# Inferring the parameters of PBE-type exchange from the nuclear cusp of Li⁺

## The problem

An all-electron Kohn–Sham solver has been run for the Li⁺ ion with an exchange functional of the Perdew–Burke–Ernzerhof (PBE) form and no correlation. You have a few lines of its output, but not the two parameters of the functional. The task is to recover both, with error bars. The main tool is the slope of the density at the nucleus, which a gradient-corrected functional shifts by a calculable amount.

We use Hartree atomic units: lengths in bohr, energies in hartree, densities in electrons per cubic bohr. The nucleus is a fixed point charge $Z=3$, and the electrons are nonrelativistic. They occupy one real, spherical orbital $\varphi(r)$ with opposite spins, so the density $\rho=2\varphi^2$ is spin-unpolarised. A prime means $d/dr$, and the subscript 0 marks a value at the nucleus.

In a generalised gradient approximation (GGA) the exchange-correlation energy is

$$E_{xc}=\int f(\rho,\sigma)\,d^3r,\qquad \sigma=|\nabla\rho|^2 .$$

For exchange of the PBE form, $f=\rho e$, where the energy per electron $e$ is

$$e=-\frac{3k}{4\pi}F(p),\qquad F(p)=1+\frac{\mu p}{1+\mu p/K},\tag{1}$$

$$k=(3\pi^2\rho)^{1/3},\qquad p=\frac{\sigma}{4k^2\rho^2}.$$

Here $k$ is the local Fermi wave number and $p$ is the squared reduced gradient. The unknown $\mu$ is the initial slope of the enhancement factor $F$. For $\mu>0$, the unknown $K$ sets its limit $1+K$ at large $p$. The case $\mu=0$ is the local density approximation (LDA). We assume a search range of $K>0$ and $\mu$ from 0 to 1.

## The data

The readings below were made for this exercise and are rounded to the digits shown. Three are densities near the nucleus, at radii $h$, $2h$ and $3h$. The other three belong to one point T in the tail of the density.

| Location | Quantity | Reading |
|---|---|---|
| $r=h$ = 0.004 | $\rho_1$ | 13.37099 |
| $r=2h$ = 0.008 | $\rho_2$ | 13.05007 |
| $r=3h$ = 0.012 | $\rho_3$ | 12.73702 |
| T | $\rho_T$ | 0.05712 |
| T | $\rho'_T$ | −0.2907 |
| T | $e_T$ | −0.4113 |

## The forward model

### The cusp measures the 1/r term of the potential

The orbital obeys the radial Kohn–Sham equation

$$-\frac12\left(\varphi''+\frac{2}{r}\varphi'\right)+\left(-\frac{Z}{r}+v_H+v_{xc}\right)\varphi=\varepsilon\varphi ,\tag{2}$$

with Hartree potential $v_H$, exchange-correlation potential $v_{xc}$ and orbital energy $\varepsilon$. We take three premises:

- The orbital does not vanish at the nucleus.
- It has two continuous radial derivatives up to $r=0$, taken one-sided there.
- The function $f$ has continuous second derivatives near $(\rho_0,\sigma_0)$.

The cusp is the logarithmic slope of the orbital at the nucleus, which we write as $-\kappa$. Since $\rho=2\varphi^2$,

$$\frac{\varphi'(0)}{\varphi_0}=-\kappa,\qquad \rho'(0)=-2\kappa\rho_0,\qquad \sigma_0=4\kappa^2\rho_0^2 .\tag{3}$$

The Hartree potential of a spherical density is largest at the centre, where it equals $4\pi\int_0^\infty\rho\,r\,dr$. This is finite for a bounded, normalised density.

Suppose that $v_{xc}=C/r$ plus a bounded part. Multiply Eq. (2) by $r$ and let $r\to0$. Every bounded term drops out, which leaves $-\varphi'(0)+(C-Z)\varphi_0=0$, or

$$\kappa=Z-C .\tag{4}$$

In the LDA, $f$ does not depend on $\sigma$, and $v_{xc}=df/d\rho$ is finite at the finite density $\rho_0$. Then $C=0$ and the cusp is $-Z$, the value in Kato's electron–nucleus condition.

### A gradient term supplies a 1/r term

Write $f_\rho$ and $f_\sigma$ for the partial derivatives of $f$. A small change $\delta\rho$ that vanishes at large distance changes the energy by

$$\delta E_{xc}=\int\left(f_\rho\,\delta\rho+2f_\sigma\nabla\rho\cdot\nabla\delta\rho\right)d^3r .$$

Integrate the second term by parts. The surface term on a small sphere around the nucleus vanishes with the area of the sphere, because $f_\sigma\rho'$ is bounded. The coefficient of $\delta\rho$ is the potential:

$$v_{xc}=f_\rho-2\nabla\cdot(f_\sigma\nabla\rho)=f_\rho-2(f_\sigma\rho')'-\frac{4}{r}f_\sigma\rho' .\tag{5}$$

By our premises the first two terms on the right are bounded. In the last term, $f_\sigma\rho'$ differs from its value at the nucleus by an amount of order $r$, and that difference also gives a bounded contribution. Inserting $\rho'(0)$ from Eq. (3) leaves

$$v_{xc}=\frac{8f_\sigma\rho_0\kappa}{r}+\text{bounded terms}.$$

Thus $C=8f_\sigma\rho_0\kappa$. The cusp creates a singular potential, and that potential acts back on the cusp through Eq. (4). Self-consistency requires $\kappa=Z-8f_\sigma\rho_0\kappa$, so

$$\boxed{\;\kappa=\frac{Z}{1+8f_\sigma\rho_0}\;}\tag{6}$$

The derivative $f_\sigma$ is evaluated at $\rho_0$ and $\sigma_0=4\kappa^2\rho_0^2$, which makes Eq. (6) an implicit equation for $\kappa$.

The result carries over to a spherical, spin-unpolarised atom with several shells. All its s orbitals see the same $C$ and share the same $\kappa$. Orbitals with angular momentum $l\ge1$ add terms of order $r^{2l}$ to the density, so they change neither $\rho_0$ nor $\rho'(0)$.

### The shift for the PBE form

Differentiating $f=\rho e$ with Eq. (1) gives

$$8f_\sigma\rho=-\frac{3}{2\pi k}\frac{dF}{dp},\qquad \frac{dF}{dp}=\frac{\mu}{(1+\mu p/K)^2}.$$

At the nucleus, Eq. (3) gives $p_0=\kappa^2/k_0^2$. Call the slope of $F$ at this point $G$. Equation (6) becomes

$$Z=\kappa\left(1-\frac{3G}{2\pi k_0}\right),\qquad G=\frac{\mu}{(1+\mu p_0/K)^2}.\tag{7}$$

For $0<3\mu<2\pi k_0$, the bracket lies between 0 and 1 and grows with positive $\kappa$ at fixed $\rho_0$. Equation (7) then has a single root, and this root is larger than $Z$. A solver check that demands $\kappa=Z$ would therefore reject a correct solution for this functional.

## Solving the inverse problem

### Step 1: extrapolate to the nucleus

Over the sampled radii we model the logarithm of the density as a cubic,

$$y(r)=\ln\rho=y_0-2\kappa r+cr^2+dr^3 .\tag{8}$$

Three readings fix three coefficients. We set $d=0$ for the estimate and carry its effect in the error budget. With $y_i=\ln\rho_i$, eliminating $c$ gives

$$\kappa=\frac{5y_1-8y_2+3y_3}{4h},\qquad y_0=3y_1-3y_2+y_3 .\tag{9}$$

The data yield $\kappa$ = 3.03921 and $\rho_0=\exp y_0$ = 13.69998. The cusp is steeper than the LDA value by 1.31 %. It follows that $k_0$ = 7.4025 and $p_0$ = 0.1686.

### Step 2: turn the readings into two conditions

Solving the first part of Eq. (7) for $G$ gives

$$G=\frac{2\pi k_0}{3}\left(1-\frac{Z}{\kappa}\right),\tag{10}$$

so $G$ = 0.2000. The cusp fixes this one combination of $\mu$ and $K$, and a second condition is needed to separate them.

The tail density and its slope give $k_T$ = 1.191 and $p_T$ = 4.562. Define $H=F(p_T)-1$. By Eq. (1),

$$H=-\frac{4\pi e_T}{3k_T}-1=\frac{\mu p_T}{1+\mu p_T/K}.\tag{11}$$

The reading of $e_T$ gives $H$ = 0.4460.

### Step 3: solve for the parameters

Put $b=\mu/K$. The prefactor $\mu$ cancels in the ratio

$$Q=\frac{Gp_T}{H}=\frac{1+bp_T}{(1+bp_0)^2},$$

whose value from the data is $Q$ = 2.046. Clearing the denominator gives the quadratic

$$Qp_0^2\,b^2-(p_T-2Qp_0)\,b+Q-1=0 ,$$

with the solutions

$$b_\pm=\frac{p_T-2Qp_0\pm\sqrt{p_T^2-4Qp_0(p_T-p_0)}}{2Qp_0^2}.\tag{12}$$

Each root gives a parameter pair through $\mu=G(1+bp_0)^2$ and $K=\mu/b$.

| Root | $b$ | $\mu$ | $K$ |
|---|---|---|---|
| $b_-$ | 0.271 | 0.219 | 0.807 |
| $b_+$ | 66.3 | 29.7 | 0.448 |

Both pairs satisfy Eqs. (7) and (11), so these two conditions cannot decide between them. The assumed search range does: it contains the first pair and excludes the second. We keep $b_-$.

Solving for the parameters amounts to intersecting two curves of $\mu$ against $b$, one from the cusp condition of Eq. (7) and one from the tail condition of Eq. (11). They are plotted on logarithmic axes with the values from the data, $G$ = 0.2000, $p_0$ = 0.1686, $H$ = 0.4460 and $p_T$ = 4.562. The curves cross twice, at $b_-$ = 0.271 and $b_+$ = 66.3, and only the first crossing lies below the upper end of the search range, $\mu$ = 1.

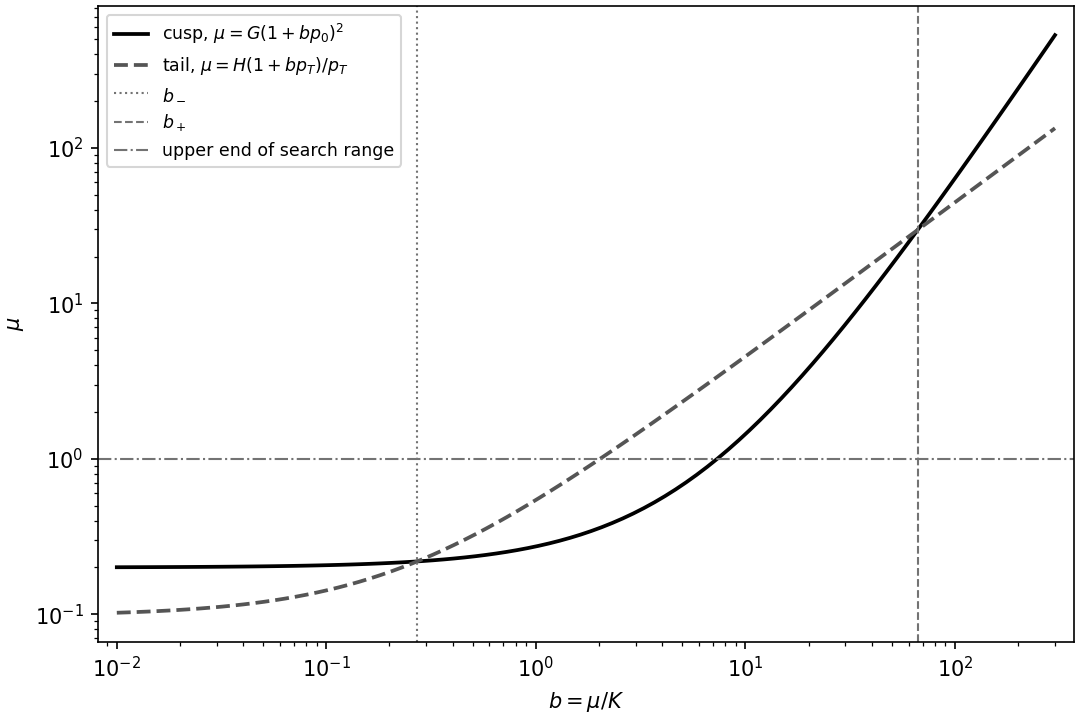

## How errors in the data carry through

### From the readings to the cusp

We model each rounding error as independent and uniformly distributed over one unit $q$ of the last printed digit. Its standard deviation is then $q/\sqrt{12}$, and the standard uncertainty of $y_i$ is $u_i=q/(\sqrt{12}\,\rho_i)$.

Write the weights of Eq. (9) as $w=(5,-8,3)/(4h)$ and $n=(3,-3,1)$. Applying them to the full cubic of Eq. (8) gives the errors of the estimates:

$$\delta\kappa=\sum_i w_i\,\delta y_i+\frac{11}{2}\,d\,h^2,\qquad \delta y_0=\sum_i n_i\,\delta y_i+6\,d\,h^3 .\tag{13}$$

We treat the unknown $d$ as a further independent error, with zero mean and an assumed standard uncertainty $u_d$ = 2. Rounding contributes 0.00014 to the uncertainty of $\kappa$, and the cubic term contributes 0.00018. Added in quadrature they give $u_\kappa$ = 0.00022. The shift $\kappa-Z$ is 176 times this uncertainty, so the data rule out the LDA.

### From the cusp and the tail to the parameters

We work to first order in the errors. Define $t_0=bp_0/(1+bp_0)$ and $t_T=bp_T/(1+bp_T)$, which here are 0.0437 and 0.553. Take logarithmic differentials of the model expressions for $G$ and $H$ in Eqs. (7) and (11), and move the measured quantities to the right:

$$(1-2t_0)\,\delta\ln\mu+2t_0\,\delta\ln K=\delta\ln G+2t_0\,\delta\ln p_0\equiv A,$$

$$(1-t_T)\,\delta\ln\mu+t_T\,\delta\ln K=\delta\ln H-(1-t_T)\,\delta\ln p_T\equiv B .$$

The determinant of this system is $\Delta=t_T-2t_0$, and its solution is

$$\delta\ln\mu=\frac{t_TA-2t_0B}{\Delta},\qquad \delta\ln K=\frac{(1-2t_0)B-(1-t_T)A}{\Delta}.\tag{14}$$

Since $\Delta=\partial\ln Q/\partial\ln b$, the determinant vanishes where the two roots of Eq. (12) merge, and the first-order errors diverge there. For our data $\Delta$ = 0.466.

To evaluate $A$, use Eq. (10) together with $\delta\ln k_0=\delta y_0/3$ and $p_0=\kappa^2/k_0^2$:

$$A=a\,\delta\kappa+g\,\delta y_0,\qquad a=\frac1\kappa\left(\frac{Z}{\kappa-Z}+4t_0\right),\qquad g=\frac{1-4t_0}{3}.$$

The factor $Z/(\kappa-Z)$ = 76.5 multiplies the relative error of $\kappa$. It arises because the information about $G$ sits in the difference $\kappa-Z$.

The errors $\delta\kappa$ and $\delta y_0$ come from the same readings, so their weights must be combined before squaring. With Eq. (13), the variance of $A$ is

$$u_A^2=\sum_i(aw_i+gn_i)^2u_i^2+\left(\frac{11}{2}ah^2+6gh^3\right)^2u_d^2 .$$

For $B$, use the measured form of $H$ in Eq. (11) and $p_T\propto\rho_T'^{\,2}\rho_T^{-8/3}$:

$$B=\frac{1+H}{H}\,\delta\ln|e_T|-2(1-t_T)\,\delta\ln|\rho'_T|+\left[\frac{8(1-t_T)}{3}-\frac{1+H}{3H}\right]\delta\ln\rho_T .$$

Its three terms are independent and add in quadrature to give $u_B$. The results are $u_A$ = 0.56 % and $u_B$ = 0.024 %. Because $A$ and $B$ share no readings, their contributions to Eq. (14) also add in quadrature.

The resulting budget of relative standard uncertainties is:

- Rounding of the inner densities: 0.41 % in $\mu$ and 0.33 % in $K$.
- Cubic term: 0.53 % in $\mu$ and 0.43 % in $K$.
- Rounding of the tail readings: 0.0046 % in $\mu$ and 0.048 % in $K$.
- Total: 0.67 % in $\mu$ and 0.54 % in $K$.

The extrapolation to the nucleus dominates both totals. By Eq. (14), an error in $A$ moves $\mu$ and $K$ in opposite directions.

### Choosing the spacing

A smaller $h$ reduces the cubic error but amplifies the rounding error. If the three $u_i$ are given a common value $u_y$, Eq. (13) yields

$$u_\kappa^2=\frac{49\,u_y^2}{8h^2}+\frac{121}{4}\,u_d^2h^4 .$$

Setting the derivative with respect to $h$ to zero gives the minimum at

$$h_{\mathrm{opt}}=\left(\frac{7u_y}{22u_d}\right)^{1/3}.$$

With $u_y=u_2$ this is 0.0033 bohr. At the optimum $u_\kappa$ scales as $u_y^{2/3}$, so one more printed digit, with the spacing readjusted, reduces it by a factor of 4.6.

## Result and check

Within the stated error model, the inferred parameters are

- $\mu$ = 0.2187 ± 0.0015,
- $K$ = 0.8067 ± 0.0044.

The readings were generated with the constants that define PBE exchange, $\mu$ = 0.21951 and $K$ = 0.804. The inner densities came from Eq. (8) with the assumed values $\rho_0$ = 13.7, $c$ = 0.4 and $d$ = 2, and with the root $\kappa$ = 3.03933 of Eq. (7). The tail density and slope were chosen for the exercise, and $e_T$ was computed from them with Eq. (1). The inversion recovers each of the two generating parameters within one standard uncertainty.